# Can I read a trench-filling limit off two copper cross-sections?

**Question.** I plate copper into long trenches of width $w=$ 200 nm and depth $h=$ 500 nm. Before plating, the whole surface is derivatised with the same coverage of accelerator. The bath holds suppressor and no accelerator, and I take it that copper without accelerator doesn't grow at all. I don't know the coverage, nor the growth speed of a fully covered surface. I stopped two identical samples at different times and sectioned them:

| Section | Time (s) | Copper on each sidewall, $s$ (nm) | Height of the copper floor, $y$ (nm) |
|---|---|---|---|
| A | 60 | 49 | 93 |
| B | 105 | 84 | 370 |

The readings are made for the exercise and rounded as data from micrographs are. The standard errors are 1 nm for $s$, 5 nm for $y$ and 2 nm for $w$; take them as independent, and the times as exact. Can I get the coverage and the speed from this? And will a trench of the same depth but 150 nm wide fill without a void?

---

**Answer.** Yes to the first: section B gives both parameters, and section A tests the model. No to the second: the narrower trench lies beyond the filling limit that your data imply.

## Premises

Let $\theta$ be the accelerator coverage as a fraction of a full layer, so $0\le\theta\le1$, and let $q$ be its initial value everywhere. I use these premises:

- The local growth speed is $V=v_1\theta$, where $v_1$ is the speed at full coverage.
- Accelerator stays on the moving surface and is conserved until $\theta=1$. From then on the surface stays full and any surplus is lost.
- The sidewalls stay flat and vertical up to the level of the original mouth. The floor stays flat, with a uniform coverage of its own.
- Void-free filling means that the floor reaches the original mouth level no later than the sidewalls meet.

Heights are measured from the original trench bottom, and aspect ratio means $h/w$ of the empty trench.

## How the floor speeds up

A flat wall neither stretches nor shrinks locally, so its coverage stays $q$ and its deposit is $s=v_1qt$. The gap between the walls is

$$W=w-2s,\qquad \frac{dW}{dt}=-2v_1q .$$

The floor has width $W$ and rises at $v_1\theta$. As it rises, it swallows that length of each wall per unit time, along with the accelerator on it. Per unit length of trench,

$$\frac{d(\theta W)}{dt}=2q\,v_1\theta .$$

Expanding the left side and inserting $dW/dt$ gives $W\,d\theta/dt=4v_1q\,\theta$. Dividing by $dW/dt$ then gives $d\ln\theta/d\ln W=-2$, so

$$\theta=q\left(\frac{w}{W}\right)^2\quad\text{until}\quad W=w\sqrt q . \tag{1}$$

One power of $w/W$ comes from the narrowing of the floor, combined with its intake from the walls for the other.

The floor height follows from $dy/dW=-\theta/(2q)$. Before the floor is full,

$$y=\frac12\int_W^w\left(\frac{w}{W'}\right)^2dW'=\frac{w\,s}{w-2s}. \tag{2}$$

Neither $q$ nor $v_1$ appears in (2). A section taken before the floor is full therefore tests the model, but its shape can't tell you the coverage beyond an upper bound. Its clock time adds the product $v_1q=s/t$, which doesn't separate the two factors.

After the floor is full, $dy/dW=-1/(2q)$. Starting from the height $\tfrac w2(q^{-1/2}-1)$ reached at $W=w\sqrt q$,

$$y=\frac{s}{q}-\frac w2\left(\frac1{\sqrt q}-1\right)^2 . \tag{3}$$

This one does depend on $q$, so a late section can supply it.

## The filling limit

The walls meet when $s=w/2$. Putting that into (3) gives the greatest height the floor can reach, and hence the greatest aspect ratio that fills:

$$\boxed{\left(\frac hw\right)_{\max}=\frac1{\sqrt q}-\frac12} \tag{4}$$

For $q=1$ this is $1/2$, as it must be when floor and walls all grow at the same speed: each has advanced by $w/2$ when the walls meet. The speed $v_1$ has dropped out, because it sets the pace of floor and walls alike.

## Which regime is each section in?

**Section A.** Equation (2) predicts a floor height of 96.1 nm, and you read 93 nm. The difference is smaller than its standard error of 6.4 nm, which combines the errors of $s$, $w$ and $y$. Section A agrees with a floor that isn't yet full.

**Section B.** Here (2) would give 525 nm, against your 370 nm. The standard error of this difference is 48 nm, so the discrepancy exceeds three standard errors. I therefore use (3) for section B.

For these two error estimates I used the derivatives of (2),

$$\frac{\partial y}{\partial s}=\frac{w^2}{W^2},\qquad \frac{\partial y}{\partial w}=-\frac{2s^2}{W^2}.$$

The wall speeds $s/t$ are 0.817 nm/s in A and 0.800 nm/s in B. They agree within their combined standard error, as a constant wall coverage requires.

## Solving for the coverage and the speed

Write $p=q^{-1/2}$. Equation (3) becomes a quadratic,

$$Wp^2-2wp+w+2y=0,\qquad W=w-2s,$$

with roots $Wp=w\pm\sqrt{w^2-W(w+2y)}$. A full floor requires $W\le w\sqrt q$, that is, $Wp\le w$. This selects the minus sign:

$$p=\frac{w-\sqrt{w^2-W(w+2y)}}{W},\qquad q=\frac1{p^2},\qquad v_1=\frac{s\,p^2}{t}. \tag{5}$$

In section B the gap is $W=$ 32 nm, and (5) gives

- $p=$ 3.14,
- $q=$ 0.102,
- $v_1=$ 7.88 nm/s.

The regimes can now be confirmed. The floor becomes full at a gap of $w/p=$ 63.7 nm. Section A has a wider gap, 102 nm, and section B a narrower one.

The two curves of floor height against sidewall thickness part at $s=$ 68.1 nm, where the floor becomes full: from there (3) continues as a straight line, while (2) keeps steepening. Both are drawn for $w=$ 200 nm, and the straight part for $q=$ 0.102. Section A lies close to the shared part, whereas section B lies on the straight line by construction, since it supplied $q$.

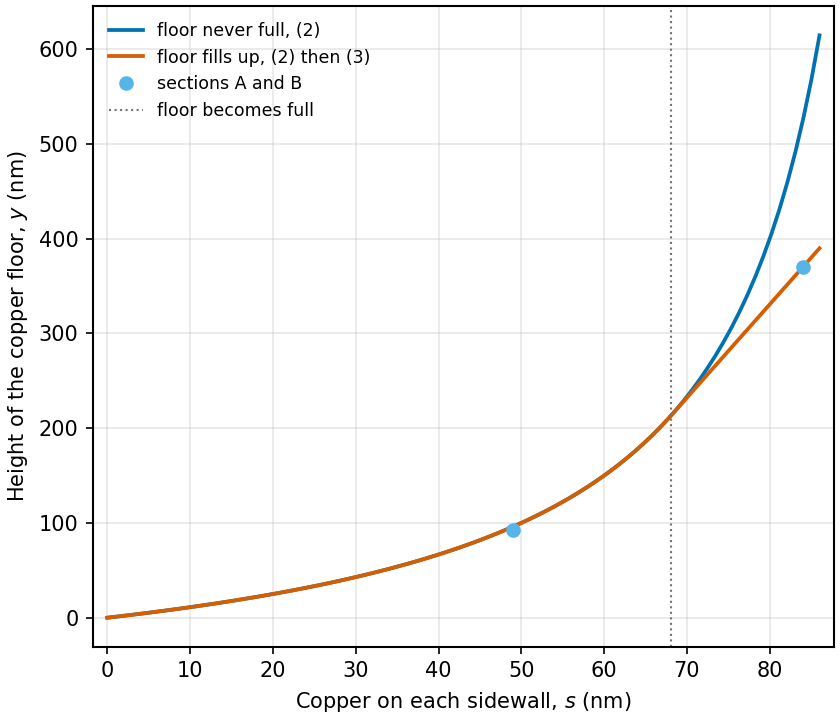

## How the reading errors carry through

Differentiate the quadratic, remembering that $dW=dw-2\,ds$. Collecting terms gives

$$dp=\frac{dy-p^2\,ds+\tfrac12(p-1)^2\,dw}{w-Wp}. \tag{6}$$

With your standard errors, the separate contributions to the error of $p$ are:

| Reading | Standard error (nm) | Contribution to the error of $p$ |
|---|---|---|
| Sidewall thickness $s$ | 1 | 0.099 |
| Floor height $y$ | 5 | 0.050 |
| Trench width $w$ | 2 | 0.046 |

The sidewall reading contributes most, although its own error is the smallest of the three: the factor $p^2=1/q$ magnifies it. Adding the contributions in quadrature gives $\sigma_p=$ 0.12.

Equation (6) is a first-order result. As a check on it, I moved $s$ up and down by its standard error and solved (5) afresh. Half the resulting spread in $p$ is 0.0997, against 0.0988 from (6).

For the coverage, $q=p^{-2}$ gives $\sigma_q/q=2\sigma_p/p$. For the speed, $s$ enters (5) both directly and through $p$, so its two effects must be added before squaring:

$$\frac{dv_1}{v_1}=\left(\frac1s-\frac{2p}{w-Wp}\right)ds+\frac{2\,dy+(p-1)^2\,dw}{p\,(w-Wp)} .$$

The results are

$$q=\;$$ 0.102 ± 0.0078

and

$$v_1=\;$$ 7.88 ± 0.53 nm/s.

**When to take the section.** The denominator $w-Wp$ in (6) vanishes at the moment the floor becomes full, so the first-order error diverges there. It grows as the gap closes. For the same reading errors, a later section thus fixes $q$ better, as long as the floor is still below the mouth. In a trench deep enough for the gap to close first, $\sigma_p$ would fall towards 0.060.

## Will the narrower trench fill?

Since (4) is $p-\tfrac12$, its standard error is $\sigma_p$ itself:

**$(h/w)_{\max}=$ 2.64 ± 0.12**

Take the planned depth and width as exact. The trench that is 150 nm wide then has an aspect ratio of 3.33, which lies 5.8 standard errors above the limit. In this model its walls meet before the floor arrives, so it doesn't fill void-free.

At your depth of 500 nm and with the same derivatisation, the narrowest trench that fills is

$$w_{\min}=\frac{h}{p-\tfrac12}=\;$$ 190 ± 8.6 nm.

Your present trench has an aspect ratio of 2.50, below the limit by 0.14 ± 0.13. That error allows for $w$ entering both the limit and the aspect ratio, with $h$ taken as exact. The best estimate says that it fills, but the margin is less than two standard errors.

If you want the 150 nm trench to fill at this depth, (4) tells you what to change. Solved for the coverage, it requires

$$q\le\left(\frac hw+\frac12\right)^{-2}=\;$$ 0.0681.

So the derivatised coverage has to go down, from the inferred 0.102. Less accelerator slows the walls in proportion to $q$, while the floor can still fill up to $\theta=1$ by collecting what the walls carry.